## Appendix: Scaling window of a Luttinger semimetal

### Model and fixed point

The parameters below define an assumed heavy-mass model for $\mathrm{Pr_2Ir_2O_7}$; they are not measured values. For $N$ copies of an isotropic $j=3/2$ touching, take

$$H=A\,h(\mathbf k),\qquad h=(\mathbf k\cdot\mathbf J)^2-\tfrac54k^2,\qquad A=\frac{\hbar^2}{2m}.$$

Since $h^2=k^4$, the bands are $\pm Ak^2$. With $V(q)=e^2/(\varepsilon_0\kappa q^2)$, define in three dimensions

$$g=\frac{e^2}{2\pi^2\varepsilon_0\kappa A k}.$$

In $d$ dimensions $g\propto e^2/(\kappa A k^{4-d})$. The one-loop scheme integrates shells of fermion momentum, with angular averages at $d=3$, tree-level dimension $\epsilon=4-d$ and $\ell=\ln(k_0/k)$.

- **Exchange.** Up to a constant, $\Sigma(\mathbf k)=\frac12\int\frac{d^3p}{(2\pi)^3}V(\mathbf k-\mathbf p)\,h(\mathbf p)/p^2$. The $k^2$ term has angular factor $8/15$, so $d\ln A/d\ell=4g/15$.
- **Polarisation.** The interband overlap $\frac32\sin^2\theta$ averages to $q^2/k^2$ at small $q$, so $d\ln\kappa/d\ell=Ng$.

Hence

$$\frac{dg}{d\ell}=\epsilon g-\left(N+\tfrac{4}{15}\right)g^2,\qquad g_*=\frac{15\epsilon}{15N+4},\qquad z=2-\frac{4\epsilon}{15N+4}.$$

The slope of the flow at $g_*$ is $-\epsilon$, so the fixed point is stable for $\epsilon>0$. There $A\propto k^{z-2}$ and $\kappa\propto k^{-\eta}$, which gives $V\propto q^{-(2-\eta)}$. Charge conservation leaves $e$ unrenormalised, so constancy of $g$ fixes $\eta=z+2-d$. For $N=1$, $d=3$, extrapolation to $\epsilon=1$ gives $z=$ 1.79 and $\eta=$ 0.789.

Assume $m=$ 6 $m_e$ and $\kappa=$ 60 at the wavevector $k_0$ where $g=g_*$. Then $k_0=$ 3.05 nm$^{-1}$ and $T_0=Ak_0^2/k_B=$ 684 K. Thermodynamics is evaluated with quasiparticles of energy $\pm k_BT_0(k/k_0)^z$.

### Wrong attempt: scaling down to zero temperature

**This attempt is wrong.** The sample has net electron density $n=$ 10¹⁸ cm$^{-3}$ and is held at $T=$ 0.5 K. The attempt sets

$$\mu=0\ \text{ and isotropic } h\ \text{ for every } T<T_0. \tag{W}$$

With $a=3/z$ and $n_0=k_0^3/(3\pi^2)$, electrons and holes together give

$$c_{\rm W}=2n_0k_B\,a\,\Gamma(a+2)(1-2^{-a})\zeta(a+1)\left(\frac{T}{T_0}\right)^a.$$

The result is $c_{\rm W}=$ 0.873 J m$^{-3}$ K$^{-1}$, with $C\propto T^{d/z}$ and $\sigma\propto\omega^{(d-2)/z}$ claimed down to zero temperature and frequency.

### Symptom and faulty line

At $\mu=0$ the symmetric bands hold equal numbers of electrons and holes. The net density is therefore zero, contradicting the given $n$. Line (W) is at fault: it discards doping and also excludes nematic order, which would make $h$ anisotropic.

### Mended derivation

The density fixes

$$k_F=(3\pi^2n)^{1/3},\qquad T_F=T_0\left(\frac{k_F}{k_0}\right)^z=\text{11.4}\ \mathrm{K}.$$

Let nematic order set in at an assumed $T_{\rm nem}=$ 0.2 K. The neutral, isotropic scaling regime is then

$$\max(T_F,T_{\rm nem})\ll T\ll T_0.$$

The conductivity law correspondingly requires $\hbar\omega$ to lie well above $k_B\max(T,T_F,T_{\rm nem})$ and well below $k_BT_0$.

Here $T_{\rm nem}<T<T_F$: the system is isotropic but degenerate. Its density of states at the Fermi level is $3n/(zk_BT_F)$, and the leading Sommerfeld term is

$$c=\frac{\pi^2}{z}\,nk_B\frac{T}{T_F}.$$

This gives $c=$ 3.34 J m$^{-3}$ K$^{-1}$, linear in $T$.

### Size of the error

The correct model value is 3.82 times the wrong one. The bounds $T_F$ and $T_0$ are 1.78 decades apart, whereas (W) claims a window without a lower end. Without doping, $T_{\rm nem}$ would still bound it from below.

How far does lower doping extend the scaling window? The plot shows its bounds against the net density $n$, with $m=$ 6 $m_e$, $\kappa=$ 60 and $T_{\rm nem}=$ 0.2 K held fixed; the scaling regime lies well below $T_0$ and well above both $T_F$ and $T_{\rm nem}$. The sample lies below the $T_F$ curve, which falls with decreasing $n$ and meets $T_{\rm nem}$ at $n=$ 1.1 × 10¹⁵ cm$^{-3}$, so that at still lower densities nematic order sets the lower bound.

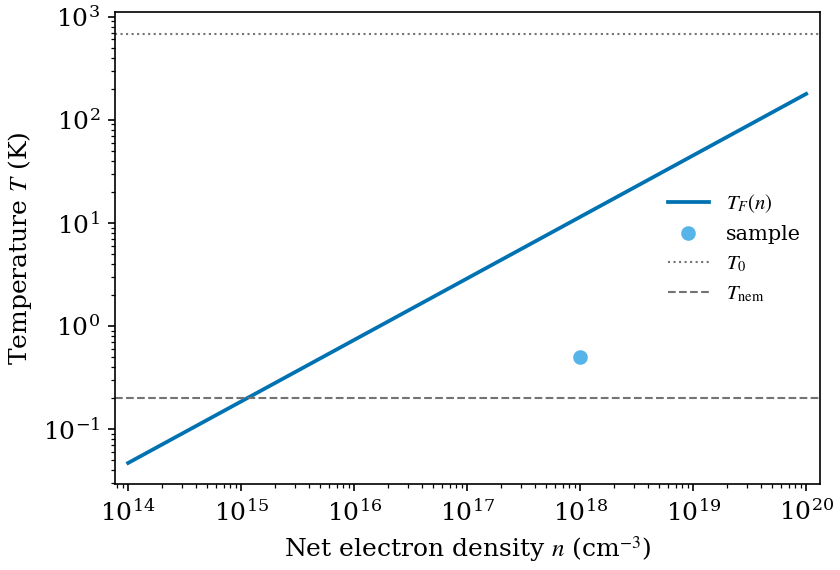

